# Why does Methfessel–Paxton smearing give me negative occupations and more than one Fermi level?

I am testing the routine that finds the Fermi level in a plane-wave code. My test spectrum has two levels of equal weight, separated by the band gap of silicon, with enough electrons to fill the lower one. I use first-order Methfessel–Paxton smearing with $\sigma$ = 0.1 eV.

When I scan $\mu$, occupations drop below 0 and rise above 1, and the electron count $N(\mu)$ is not monotonic. I expected $\mu$ at midgap, but my bisection returns a value just above the lower level or just below the upper one, depending on the starting bracket. Is this a bug? What condition on the smearing function guarantees a monotonic $N(\mu)$, and where are all the solutions in my test?

---

## Answer

Both effects follow from the smearing function. The slope $\mathrm dN/\mathrm d\mu$ is the density of states convolved with the smearing kernel, and the Methfessel–Paxton kernel has negative tails. For your two levels this produces three Fermi levels whenever the gap exceeds $\sqrt6\,\sigma$.

### 1. Premises and conventions

**Spectrum.** The eigenvalues are held fixed while $\mu$ varies. The density of states $D(\varepsilon)$ is non-negative and has a finite total weight $N_{\rm tot}$. On a k-point grid it is $D(\varepsilon)=\sum_i g_i\,\delta(\varepsilon-\varepsilon_i)$, where $g_i>0$ is the k-point weight times the spin degeneracy.

**Kernel.** The smearing kernel $d(x)$ is continuous, bounded and absolutely integrable, and its integral is 1. For a width $\sigma>0$, the occupation of a state of energy $\varepsilon$ is

$$f(x)=\int_{-\infty}^{x}d(t)\,\mathrm dt,\qquad x=\frac{\mu-\varepsilon}{\sigma}. \tag{1}$$

With this sign convention $x$ is positive for a state below $\mu$, and $f(-\infty)=0$, $f(+\infty)=1$.

**Fermi level.** A Fermi level is any solution of $N(\mu)=N_e$, where $0<N_e<N_{\rm tot}$ and

$$N(\mu)=\int D(\varepsilon)\,f\!\left(\frac{\mu-\varepsilon}{\sigma}\right)\mathrm d\varepsilon. \tag{2}$$

Since $f$ is bounded and continuous and the total weight is finite, dominated convergence shows that $N$ is continuous, with $N(-\infty)=0$ and $N(+\infty)=N_{\rm tot}$. By the intermediate value theorem at least one Fermi level exists.

### 2. When is the electron count monotonic?

Because $f'=d$ is bounded, we may differentiate (2) under the integral:

$$\frac{\mathrm dN}{\mathrm d\mu}=\int D(\varepsilon)\,\frac1\sigma\,d\!\left(\frac{\mu-\varepsilon}{\sigma}\right)\mathrm d\varepsilon. \tag{3}$$

This is the convolution of $D$ with the kernel scaled to width $\sigma$.

If $d\ge0$ everywhere, the integrand is non-negative for any spectrum, so $N$ is non-decreasing. Conversely, suppose that $d(x_*)<0$ at some point $x_*$. Take a spectrum with a single level of weight $g$ at $\varepsilon=0$. At $\mu=\sigma x_*$, equation (3) gives the slope $g\,d(x_*)/\sigma<0$, although $N$ rises overall from 0 to $g$. Hence:

> $N(\mu)$ is monotonic for every spectrum if and only if $d(x)\ge0$ for all $x$.

Three consequences follow.

- If $d>0$ everywhere, as for the Gaussian $e^{-x^2}/\sqrt\pi$, the slope (3) is strictly positive and the Fermi level is unique.
- If $d\ge0$, then $f$ climbs monotonically from 0 to 1. An occupation outside $[0,1]$ therefore proves that $d$ is negative somewhere.
- If a Fermi level has $\mathrm dN/\mathrm d\mu<0$, there are at least two more. Just to its left $N>N_e$, while $N(-\infty)=0$, so another root lies on the left. Just to its right $N<N_e$, while $N(+\infty)=N_{\rm tot}$, so another lies on the right.

### 3. Why the Methfessel–Paxton kernel has to be negative somewhere

Let $N_0(\mu)=\int_{-\infty}^{\mu}D(\varepsilon)\,\mathrm d\varepsilon$ be the count without smearing. Insert (1) into (2) and exchange the two integrations, which absolute integrability permits. At fixed $t$ the condition $t<(\mu-\varepsilon)/\sigma$ selects the states with $\varepsilon<\mu-\sigma t$, so

$$N(\mu)=\int d(t)\,N_0(\mu-\sigma t)\,\mathrm dt.$$

For this step, suppose that the spectrum is smooth enough for $N_0$ to have a bounded fourth derivative, and that $\int t^4|d(t)|\,\mathrm dt$ is finite. With the moments $m_n=\int t^n d(t)\,\mathrm dt$, Taylor's theorem gives

$$N=N_0-\sigma m_1D+\frac{\sigma^2}{2}m_2D'-\frac{\sigma^3}{6}m_3D''+O(\sigma^4), \tag{4}$$

with all functions evaluated at $\mu$. An even kernel has $m_1=m_3=0$. To remove the $\sigma^2$ error for every smooth spectrum we also need $m_2=0$. A continuous non-negative kernel of unit area is positive on some interval and so has $m_2>0$. Removing the $\sigma^2$ error is therefore incompatible with a count that is monotonic for every spectrum.

The first-order Methfessel–Paxton kernel is the function $(c_0+c_2x^2)\,e^{-x^2}/\sqrt\pi$ with $m_0=1$ and $m_2=0$. The zeroth, second and fourth moments of $e^{-x^2}/\sqrt\pi$ are $1$, $1/2$ and $3/4$, so the conditions read

$$c_0+\tfrac12c_2=1,\qquad \tfrac12c_0+\tfrac34c_2=0.$$

Their solution is $c_0=3/2$, $c_2=-1$, and from here on $d$ means

$$d(x)=\frac{1}{\sqrt\pi}\left(\frac32-x^2\right)e^{-x^2}. \tag{5}$$

To integrate it, write $\tfrac32-x^2=1+\tfrac12(1-2x^2)$ and note that $(1-2x^2)e^{-x^2}$ is the derivative of $xe^{-x^2}$. Then

$$f(x)=\frac{1+\operatorname{erf}x}{2}+\frac{x\,e^{-x^2}}{2\sqrt\pi}. \tag{6}$$

### 4. The range of the occupations

Define the excess occupation

$$h(x)=f(x)-1=\frac{x\,e^{-x^2}}{2\sqrt\pi}-\frac12\operatorname{erfc}x. \tag{7}$$

Since $d$ is even, $f(-x)=1-f(x)=-h(x)$.

The kernel (5) is positive for $|x|<x_m=\sqrt{3/2}$ and negative for $|x|>x_m$. Thus $f$ first falls from 0 to a minimum at $-x_m$, then rises to a maximum at $x_m$, and finally falls toward 1. With $h_m=h(x_m)$, its range is $-h_m\le f\le1+h_m$. Evaluating (7) gives

> $f_{\min}$ = -0.0355 and $f_{\max}$ = 1.0355, reached at $x=\mp x_m$ with $x_m$ = 1.225.

For $x\ge x_m$ the function $h$ decreases strictly toward zero, so it is positive there. Between 0 and $x_m$ it increases strictly from $-1/2$ to $h_m$, and for $x<0$ it is below $-1/2$. It therefore has a single zero $x_0$, which lies between 0 and $x_m$ and solves

$$\sqrt\pi\,\operatorname{erfc}x_0=x_0\,e^{-x_0^2}. \tag{8}$$

The numerical solution is $x_0$ = 0.8419. A level more than $x_0\sigma$ below $\mu$ is overfilled, and a level more than $x_0\sigma$ above $\mu$ has a negative occupation. A level at the finite distance $x_0\sigma$ below $\mu$ has occupation 1.

### 5. Counting the Fermi levels of two levels

Put levels of equal weight $g$ at $\varepsilon=0$ and $\varepsilon=E_g>0$, and take $N_e=g$. Introduce

$$a=\frac{E_g}{2\sigma},\qquad y=\frac{\mu-E_g/2}{\sigma}.$$

The lower level has $x=y+a$ and the upper one has $x=y-a$. The relative error of the count is

$$\Phi(y)=\frac{N-N_e}{g}=f(y+a)+f(y-a)-1=h(a+y)-h(a-y). \tag{9}$$

This function is odd, so midgap, $y=0$, is a root for every gap, and any other roots come in pairs $\pm y$. It is enough to examine $y>0$, where $\Phi$ starts at 0 and tends to 1.

The derivative is $\Phi'=d(y+a)+d(y-a)$. Insert (5), take out the common factor $e^{-a^2-y^2}$ and combine the factors $e^{\pm2ay}$ into hyperbolic functions:

$$\Phi'(y)=\frac{2}{\sqrt\pi}\,e^{-a^2-y^2}\cosh(2ay)\,B(y^2), \tag{10}$$

$$B(u)=\frac32-a^2-u+2a\sqrt u\,\tanh\!\left(2a\sqrt u\right).$$

The sign of $\Phi'$ is the sign of $B$. To find it, use the partial-fraction expansion of the hyperbolic tangent,

$$z\tanh z=\sum_{n=0}^{\infty}\frac{2z^2}{z^2+b_n},\qquad b_n=\left(n+\tfrac12\right)^2\pi^2.$$

As a function of $w=z^2=4a^2u$, each term has the second derivative $-4b_n/(w+b_n)^3<0$. The rest of $B$ is linear in $u$, so $B$ is strictly concave for $u\ge0$. Also $B\to-\infty$ as $u\to\infty$, because $\tanh z<1$.

The set on which a concave function is positive is an interval. Here that interval is bounded, and it is not empty, since $\Phi$ has to get from 0 to 1. So on the positive axis $\Phi$ increases on a single interval $y_1<y<y_2$ and decreases outside it. Beyond $y_2$ it decreases toward 1, so it stays above 1 and has no root there. The sign of $B(0)=\tfrac32-a^2$ separates two cases.

- **For $a^2\le3/2$**, we have $B(0)\ge0$, and concavity gives $y_1=0$. Then $\Phi$ rises from zero at once and has no positive root.
- **For $a^2>3/2$**, we have $B(0)<0$, so $y_1>0$. Then $\Phi$ first falls below zero and afterwards rises to a value above 1. It crosses zero once, at a point $y_+$ between $y_1$ and $y_2$.

The condition $a^2>3/2$ is the same as $E_g>\sqrt6\,\sigma$, which gives the count:

> There is one Fermi level for $E_g\le\sqrt6\,\sigma$, and there are three for $E_g>\sqrt6\,\sigma$.

In the second case call them $\mu_-<\mu_0<\mu_+$, with $\mu_0=E_g/2$ and $\mu_+=E_g-\mu_-$. The slope at the middle root is $2g\,d(a)/\sigma$, which is negative, and the slope at the outer roots is positive.

### 6. Where the outer roots lie

Let $G=E_g/\sigma=2a>\sqrt6$ and $x_-=\mu_-/\sigma<a$. By (9), the lower root satisfies

$$h(x_-)=h(G-x_-).$$

The argument on the right exceeds $a$, and hence $x_m$, so the right side is positive. This forces $x_->x_0$. The two arguments are different and $h$ is strictly decreasing beyond $x_m$, so they cannot both lie in that range. Therefore $x_0<x_-<x_m$.

It follows that $G-x_->G-x_m>x_m$, and so $h(x_-)<h(G-x_m)$. For a lower bound on $h(x_-)$, differentiate (5):

$$h''(x)=d'(x)=\frac{x\,(2x^2-5)\,e^{-x^2}}{\sqrt\pi}.$$

This is negative on $[x_0,x_m]$, where $x^2\le3/2$. Thus $h$ lies above its chord there, and $h(x_-)\ge h_m(x_--x_0)/(x_m-x_0)$. Combine the two bounds, and enlarge $h(G-x_m)$ by dropping the negative term of (7):

$$0<x_--x_0<\frac{x_m-x_0}{h_m}\,\frac{(G-x_m)\,e^{-(G-x_m)^2}}{2\sqrt\pi}. \tag{11}$$

The right side vanishes as a Gaussian in $G-x_m$ times a linear factor. For $E_g\gg\sigma$ the three Fermi levels are therefore

$$\mu_-\simeq x_0\sigma,\qquad \mu_0=\frac{E_g}{2},\qquad \mu_+\simeq E_g-x_0\sigma, \tag{12}$$

with $x_0$ = 0.84 to two figures and an error bounded by $\sigma$ times the right side of (11). At $\mu_-$ the occupation of the lower level is passing through 1 on its way to the overshoot. At $\mu_0$ the excess of the lower level cancels the negative occupation of the upper one. At $\mu_+$ the occupation of the upper level is passing through 0 on its way back from the undershoot.

### 7. What distinguishes the three roots

**Bisection.** From left to right, the sign of $N-N_e$ in the four regions separated by the roots is $-,+,-,+$. Take a bisection that stops on the width of its bracket, and suppose that no trial point falls exactly on a root. Let the starting bracket enclose all three roots, so that $N<N_e$ at its left end and $N>N_e$ at its right end. Each trial point replaces the end of the same sign, so the bracket encloses all three roots until a trial point falls between the outer ones. If the first such point is below $\mu_0$, it becomes the right end and the search converges to $\mu_-$. If it is above $\mu_0$, it becomes the left end and the search converges to $\mu_+$. This is the dependence on the bracket that you found.

**Free energy.** Define the smearing entropy per state and the band free energy by

$$s(x)=-\int_{-\infty}^{x}t\,d(t)\,\mathrm dt=\frac{(1-2x^2)\,e^{-x^2}}{4\sqrt\pi},\qquad \mathcal F=\sum_i g_i\left[\varepsilon_if(x_i)-\sigma s(x_i)\right], \tag{13}$$

where $x_i=(\mu-\varepsilon_i)/\sigma$. Since $s'=-x\,d(x)$ and $\varepsilon_i+\sigma x_i=\mu$,

$$\frac{\mathrm d\mathcal F}{\mathrm d\mu}=\sum_i\frac{g_i}{\sigma}\,(\varepsilon_i+\sigma x_i)\,d(x_i)=\mu\,\frac{\mathrm dN}{\mathrm d\mu}.$$

Integrate this by parts from $\mu_0$ to an outer root, using $N-N_e$ as the antiderivative of $\mathrm dN/\mathrm d\mu$. The boundary terms vanish because both ends are roots, leaving

$$\mathcal F(\mu_\pm)-\mathcal F(\mu_0)=-g\sigma\int_0^{y_+}\Phi(y)\,\mathrm dy>0. \tag{14}$$

The two outer roots give the same value because $\Phi$ is odd, and the sign follows from $\Phi<0$ on $0<y<y_+$. The midgap root thus has the lowest band free energy of the three.

Now let $G\to\infty$ at fixed $\sigma$. At $\mu_0$ every term of (13) tends to zero. At $\mu_-$ the terms of the upper level tend to zero, and the lower level, at $\varepsilon=0$, contributes its entropy term with $x\to x_0$. Hence

$$\mathcal F(\mu_\pm)-\mathcal F(\mu_0)\to-g\sigma\,s(x_0), \tag{15}$$

where $-s(x_0)$ = 0.0290.

### 8. Numbers for the silicon gap

Take $E_g$ = 1.12 eV, the fundamental gap of Si at 300 K (compiled value, Wing 2021), and $\sigma$ = 0.1 eV. Represent each band edge by one level with an assumed weight $g$ = 2, that is, one orbital with two spin states. The results below belong to this two-level model with the gap of silicon.

The ratio $G$ = 11.2 exceeds $\sqrt6$, so there are three Fermi levels. They persist for every width below $E_g/\sqrt6$ = 0.457 eV. Solving $\Phi=0$ and evaluating (3), (7) and (13) at the roots gives:

| Root | $\mu$ (eV) | $\mathrm dN/\mathrm d\mu$ (1/eV) | Occupation of the upper level | $\mathcal F-\mathcal F(\mu_0)$ (meV) |
|---|---|---|---|---|
| $\mu_-$ | 0.0842 | 4.39 | −7.3 × 10⁻⁴⁷ | 5.80 |
| $\mu_0$ | 0.5600 | −1.6 × 10⁻¹¹ | −3.7 × 10⁻¹⁴ | 0 |
| $\mu_+$ | 1.0358 | 4.39 | −7.3 × 10⁻⁴⁷ | 5.80 |

The bound (11) on the distance of the outer roots from the values (12) is 1.9 × 10⁻⁴³ eV, and the free-energy difference agrees with the limit (15) to the digits shown.

Between the roots, at $\mu=x_m\sigma$ = 0.122 eV, the lower level has occupation 1.0355 and the count is too high by 0.0709 electrons. At the mirror point $\mu$ = 0.998 eV, the upper level has occupation -0.0355 and the count is too low by the same amount. The two values that your bisection returns, 0.0842 eV and 1.0358 eV, both solve $N(\mu)=N_e$, and each has a band free energy 5.80 meV above that of the midgap solution.

The error of the count, $N-N_e$, is plotted against $\mu/\sigma$ for Methfessel–Paxton and Gaussian smearing, with $E_g$ = 1.12 eV, $\sigma$ = 0.1 eV and $g$ = 2. The Gaussian count rises monotonically and equals $N_e$ only at midgap, whereas the Methfessel–Paxton count overshoots just above $\mu_-$ and undershoots just below $\mu_+$ by 0.0709 electrons. Both curves are so flat in the middle of the gap that their crossing of zero at $\mu_0$ cannot be resolved on this scale.

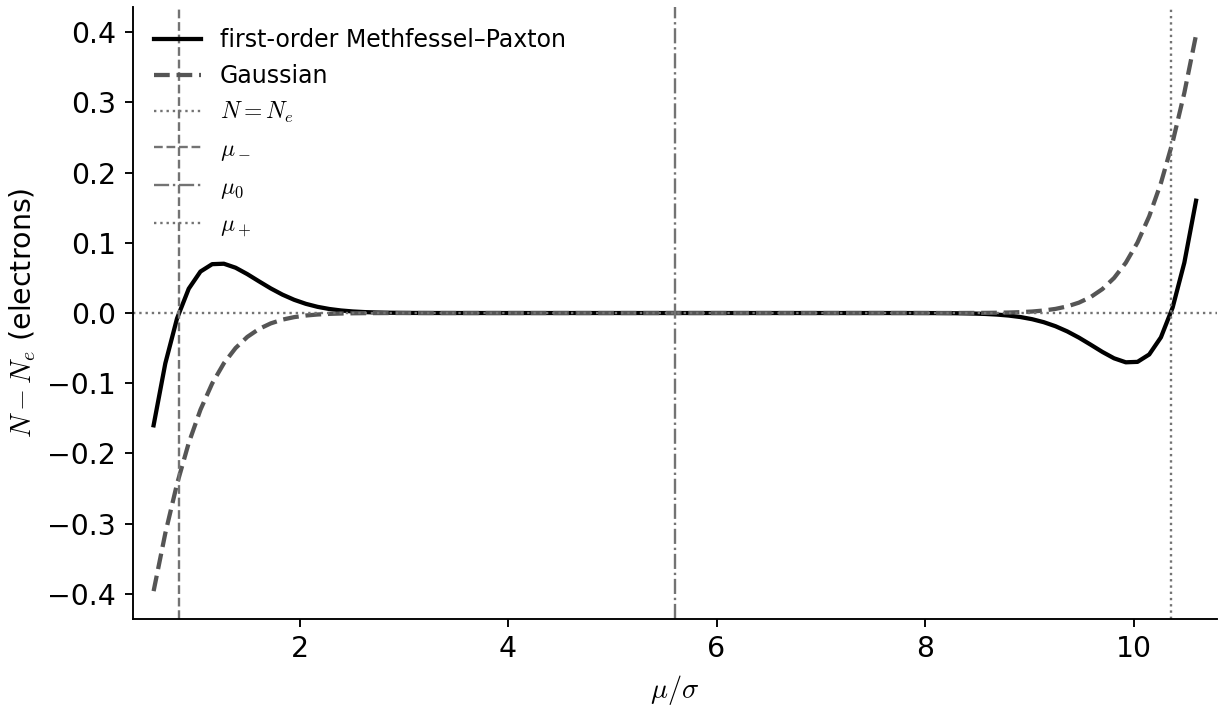

